Symmetry-forcing iteration and the long-range limit of the Jeziorski–Kołos scheme

Statement

Two hydrogen atoms have fixed nuclei a and b a distance R apart. Electron 1 lies at distance r₁ from a and r₁′ from b; electron 2 lies at r₂ from b and r₂′ from a. In atomic units, with T the kinetic energy of both electrons, the nonrelativistic Hamiltonian is H = H₀ + V, where

H₀ = T − U,  U = 1/r₁ + 1/r₂,  V = 1/r₁₂ + 1/R − 1/r₁′ − 1/r₂′.

The normalised ground state Φ₀ of H₀ is a product of 1s orbitals with energy −1. Put K = H₀ + 1 and define the reduced resolvent by R₀Φ₀ = 0 and R₀K = 1 − |Φ₀⟩⟨Φ₀|. An eigenstate of H obeys (K + V)ψ = Eψ, with E the interaction energy. With φ = −R₀VΦ₀, the polarization (Rayleigh–Schrödinger) energies are

E⁽¹⁾ = ⟨Φ₀|VΦ₀⟩,  E⁽²⁾ = ⟨Φ₀|Vφ⟩,  E⁽³⁾ = ⟨φ|(V − E⁽¹⁾)φ⟩.

Let P interchange the electron positions, and let A = (1 + σP)/2, with σ = +1 for the singlet and −1 for the triplet. Starting from ψ₀ = FΦ₀, the symmetry-forcing iteration is

Eₙ = ⟨Φ₀|VGψₙ₋₁⟩/⟨Φ₀|Gψₙ₋₁⟩,
ψₙ = Φ₀ + R₀(Eₙ − V)Fψₙ₋₁.  (1)

Each of F and G is the identity or the intermediately normalised projection y → Ay/⟨Φ₀|Ay⟩, written F = A or G = A. The choice F = 1 is weak forcing and F = A is strong forcing; F = A with G = 1 is the Jeziorski–Kołos (JK) scheme. Every iterate has ⟨Φ₀|ψₙ⟩ = 1. The sign ≃ means equality up to terms that vanish faster than any power of 1/R.

I. An eigenstate with ⟨Φ₀|ψ⟩ = 1 and Fψ = Gψ = ψ is a fixed point of (1), with energy E.

II. The JK scheme reproduces the first two polarization energies at large R, and hence the dispersion coefficient C₆:

E₁ ≃ E⁽¹⁾,  E₂ ≃ E⁽¹⁾ + E⁽²⁾ = −C₆/R⁶ + O(R⁻⁸).

III. It does not reproduce the third. Whereas E⁽³⁾ = D/R¹¹ + O(R⁻¹²),

E₃ = E⁽¹⁾ + E⁽²⁾ + (D + D′)/(2R¹¹) + O(R⁻¹²),  0 < D′ < D.

In the radial basis specified below, C₆ = 6.499, D = 3470 and D′ = 2000, so E₃ contains 78.8 % of the leading term of E⁽³⁾.

Large-distance premises

Call a function direct if it decays exponentially in r₁ and r₂ at a rate independent of R, and exchanged if it is P times a direct function. Matrix elements between the two classes are ≃ 0. Since −1 is an isolated eigenvalue of H₀, the Combes–Thomas estimate shows that R₀ preserves each class.

On an exchanged function, R₀Py = PR₀′y with R₀′ = PR₀P. Because PKP = T + 1 − 1/r₁′ − 1/r₂′, the operator R₀′ acts on direct functions as the free resolvent

Z = (T + 1)⁻¹

plus terms with insertions of 1/r₁′ and 1/r₂′. Define ζ = −ZVΦ₀.

On direct functions V has the multipole expansion Σ r₁ʲr₂ᵏwⱼₖ/Rʲ⁺ᵏ⁺¹, with j, k ≥ 1. The factor wⱼₖ is a spherical harmonic of rank j for electron 1 and rank k for electron 2, so E⁽¹⁾ ≃ 0. Measure both polar angles from the direction a → b, let ω be the difference of the azimuths, and put cᵢ = cos θᵢ and t = sin θ₁ sin θ₂ cos ω. Taylor expansion of 1/r₁₂ gives

w₁₁ = t − 2c₁c₂,
w₂₁ = (3/2)(c₂ + 2tc₁ − 3c₁²c₂),
w₁₂ = −(3/2)(c₁ + 2tc₂ − 3c₁c₂²),
w₂₂ = (3/4)[1 − 5c₁² − 5c₂² − 15c₁²c₂² + 2(t − 4c₁c₂)²].

A counting rule follows. An energy term with four factors V is O(R⁻¹²). With three factors, parity requires the ranks on each atom to add up to at least 4, so the term is O(R⁻¹¹). An insertion of 1/r₁′, 1/r₂′, 1/r₁₂ or 1/R carries one power of 1/R besides those of its ranks, and makes a three-factor term O(R⁻¹²).

The coefficients

Take angular integrals as averages, so that Φ₀ = 4exp(−r₁ − r₂) and dτ = r₁²r₂² dr₁dr₂. In the channel with angular momenta j and k define radial functions by

Kfⱼₖ = r₁ʲr₂ᵏΦ₀,  (T + 1)gⱼₖ = r₁ʲr₂ᵏΦ₀.

Then φ has the expansion −Σ wⱼₖfⱼₖ/Rʲ⁺ᵏ⁺¹, and ζ has the same expansion with g. The mean of w₁₁² is 2/3, so

C₆ = (2/3)∫ f₁₁r₁r₂Φ₀ dτ.

Let C₆′ be this integral with g₁₁ in place of f₁₁. The R⁻¹¹ coefficients of ⟨φ|Vφ⟩ and ⟨φ|Vζ⟩ are D = B[f] and D′ = B[g], where

B[y] = Σ mean(w_α w_β w_γ) ∫ f_α r₁ʲr₂ᵏ y_γ dτ,  β = (j, k).

The ranks on each atom are 1, 1 and 2. Hence (α, β, γ) runs over the three orderings of (11, 11, 22), with mean 24/25, and the six orderings of (11, 12, 21), with mean 8/25.

In these channels K and T + 1 are strictly positive Schrödinger operators. By the maximum principle their inverses map positive radial functions to positive ones. Thus g > 0, and K = T + 1 − U gives f − g = ZUf > 0. All weights in B are positive, so

0 < D′ < D,  0 < C₆′ < C₆.  (2)

The numerical values are Galerkin solutions in products of the functions rᵖe⁻ʳ, with p = l, …, l + 3 for an electron of angular momentum l and kinetic energy Tₗ. The matrix elements follow from ∫₀^∞ rⁿe⁻²ʳ dr = n!/2ⁿ⁺¹ and

(Tₗ + ½)rᵖe⁻ʳ = {(p + 1)rᵖ⁻¹ − ½[p(p + 1) − l(l + 1)]rᵖ⁻²}e⁻ʳ.

First derivation: forward iteration with the commutation of H and P

Write the eigenvalue equation as Kψ = (E − V)ψ. Projection on Φ₀ gives E = ⟨Φ₀|Vψ⟩, and application of R₀ gives ψ = Φ₀ + R₀(E − V)ψ. When Fψ = Gψ = ψ these are the two lines of (1), which proves I.

The JK scheme starts from ψ₀ ≃ Φ₀ + σPΦ₀. The exchanged part drops out of the energy, so E₁ ≃ E⁽¹⁾ ≃ 0. Since K + V commutes with P and KΦ₀ = 0,

VPΦ₀ = PVΦ₀ − KPΦ₀.

Apply −R₀, use R₀KPΦ₀ ≃ PΦ₀, and put ξ = −R₀′VΦ₀. The first iterate becomes

ψ₁ ≃ Φ₀ + φ + σP(Φ₀ + ξ).  (3)

With G = 1 the energy is taken from the direct part of (3). This gives E₂ ≃ ⟨Φ₀|V(Φ₀ + φ)⟩ = E⁽¹⁾ + E⁽²⁾, which proves II.

The next projection averages the two parts of (3). With ν = ⟨Φ₀|ξ⟩,

Fψ₁ ≃ u + σPu,  u = Φ₀ + (φ + ξ − νΦ₀)/(2 + ν).

The direct part of ψ₂ is Φ₀ + R₀(E₂ − V)u. Using R₀VΦ₀ = −φ and ⟨φ|Φ₀⟩ = 0,

E₃ ≃ E⁽¹⁾ + ⟨φ|(V − E₂)u⟩
 = E⁽¹⁾ + E⁽²⁾ + [⟨φ|V(φ + ξ)⟩ − νE⁽²⁾ − E₂⟨φ|φ + ξ⟩]/(2 + ν).  (4)

The last term in the bracket has four factors V. The other two have three, so replacing ξ by ζ changes them by O(R⁻¹²). This replacement removes ν, because the multipole expansion of ζ has no component with j = k = 0. Therefore

E₃ = E⁽¹⁾ + E⁽²⁾ + ½⟨φ|Vφ⟩ + ½⟨φ|Vζ⟩ + O(R⁻¹²),  (5)

which with (2) proves III.

The same steps determine two other choices of F and G. Under weak forcing the iterates stay direct, and u = Φ₀ + φ in the first line of (4), so E₃ contains the whole leading term of E⁽³⁾. With F = G = A the averaging already enters the second energy:

E₂ ≃ ⟨Φ₀|Vu⟩ = −(C₆ + C₆′)/(2R⁶) + O(R⁻⁷).

By (2) this coefficient is smaller than C₆; in the stated basis it is 4.90.

Second derivation: propagation of the error about the eigenstate

Let y obey ⟨Φ₀|y⟩ = 1 and Fy = Gy = y. One step of (1) gives E′ = ⟨Φ₀|Vy⟩ and

y′ = y − R₀ρ,  ρ = (K + V − E′)y.

The residual ρ is orthogonal to Φ₀, and R₀ is injective on such functions. Hence y′ = y if and only if ρ = 0. For an eigenstate ρ = (E − E′)y, and orthogonality forces E′ = E. This proves I.

For the lowest singlet or triplet, take as a premise that the polarization series is asymptotic at large R:

ψ ≃ χ + σPχ,  χ = Φ₀ + φ + O(V²),
E = E⁽¹⁾ + E⁽²⁾ + E⁽³⁾ + O(R⁻¹²).

Here χ is direct, and O(Vᵐ) denotes terms with at least m factors V. Define the errors of the JK iterates by

εₙ = Eₙ − E,  ψₙ − ψ ≃ dₙ + σPxₙ,  Fψₙ − ψ ≃ sₙ + σPsₙ,

with dₙ, xₙ and sₙ direct. Subtract the fixed-point equations from (1) and separate the two classes:

εₙ ≃ ⟨Φ₀|Vdₙ₋₁⟩,
dₙ ≃ R₀[εₙ(χ + sₙ₋₁) + (E − V)sₙ₋₁],
xₙ ≃ R₀′[εₙ(χ + sₙ₋₁) + (E − PVP)sₙ₋₁],
sₙ ≃ (dₙ + xₙ − νₙχ)/(2 + νₙ),  νₙ = ⟨Φ₀|xₙ⟩.  (6)

The start is d₀ = s₀ = Φ₀ − χ, which gives ε₁ ≃ E⁽¹⁾ − E. The direct part of the fixed-point equation is χ ≃ Φ₀ + R₀(E − V)χ. It turns the second line of (6) into d₁ ≃ Φ₀ + φ − χ, so ε₂ ≃ E⁽¹⁾ + E⁽²⁾ − E. This proves II.

In the exchanged class the perturbation contains a part that does not decrease with R:

PVP = −U + 1/r₁₂ + 1/R.

Since E = O(V²) and R₀χ = O(V), induction in (6) gives sₙ = O(V), and εₙ and dₙ of order V² for n ≥ 1. By the counting rule, the energy through R⁻¹¹ follows from the lowest order without insertions:

dₙ = −R₀Vsₙ₋₁,  xₙ = ZUsₙ₋₁,  sₙ = xₙ/2.

Here νₙ vanishes because ZU conserves both angular momenta and s₀ = −φ has no component with j = k = 0. With M = ZU/2 the solution is sₙ = −Mⁿφ. Then εₙ = ⟨φ|Vsₙ₋₂⟩, that is,

Eₙ = E − ⟨φ|VMⁿ⁻²φ⟩ + O(R⁻¹²),  n ≥ 2.  (7)

From U = T + 1 − K and Kφ ≃ −VΦ₀ follows Mφ ≃ (φ − ζ)/2. For n = 3, equation (7) therefore gives (5), and with (2) proves III.

For general n, the R⁻¹¹ coefficient of Eₙ falls short of D by B[Mⁿ⁻²f]. This deficit is positive at every finite n, because M preserves positivity in each channel.

A hydrogen-like ion of charge l + 1 has lowest energy −½ at angular momentum l, so Tₗ + ½ ≥ (l + 1)/r. For j, k ≥ 1 this gives T + 1 ≥ 2U. In the scalar product ⟨y|(T + 1)y′⟩ the operator M is then self-adjoint with spectrum between 0 and 1/4, and the deficit is bounded by a constant times 4⁻ⁿ. In the stated basis E₃, E₄ and E₅ contain 78.8 %, 95.4 % and 99.0 % of D.

The iteration number n runs from 2 to 6 in the plot, which shows the relative deficit B[Mⁿ⁻²f]/D in the same basis on a logarithmic scale. The whole of D is missing from E₂, and 21.2 % is still missing from E₃. The deficit stays positive but falls almost geometrically, slightly faster than the line 4²⁻ⁿ, which has the rate of the bound and is drawn through the first point.

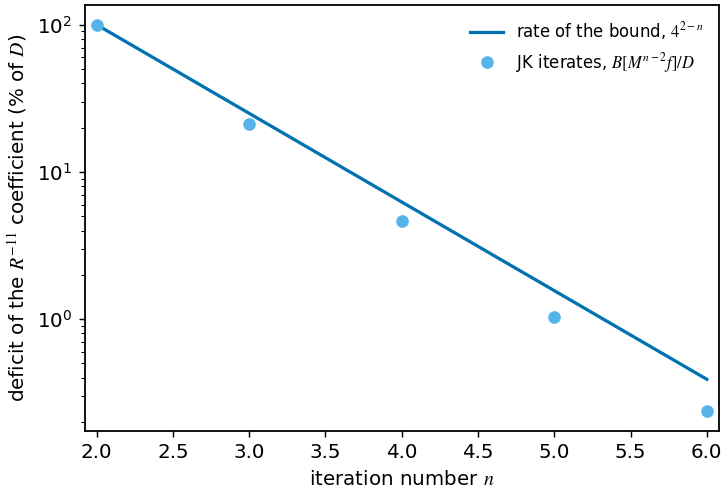

What each route assumes

Both routes obtain I at any R from the eigenvalue equation, intermediate normalisation and Fψ = Gψ = ψ. For II and III both assume two ground-state hydrogen atoms, the start ψ₀ = FΦ₀ and the limit R → ∞ at fixed n. They share the separation into direct and exchanged functions, the multipole counting rule and the inequalities (2).

The first route uses the commutation of H with P to construct the iterates themselves. Its proof of II and III needs no premise about the eigenstate.

The second route uses the Coulomb form of PVP and assumes the asymptotic polarization expansions of ψ and E. With that additional premise it yields the R⁻¹¹ coefficient of every iterate and the convergence of this coefficient to D.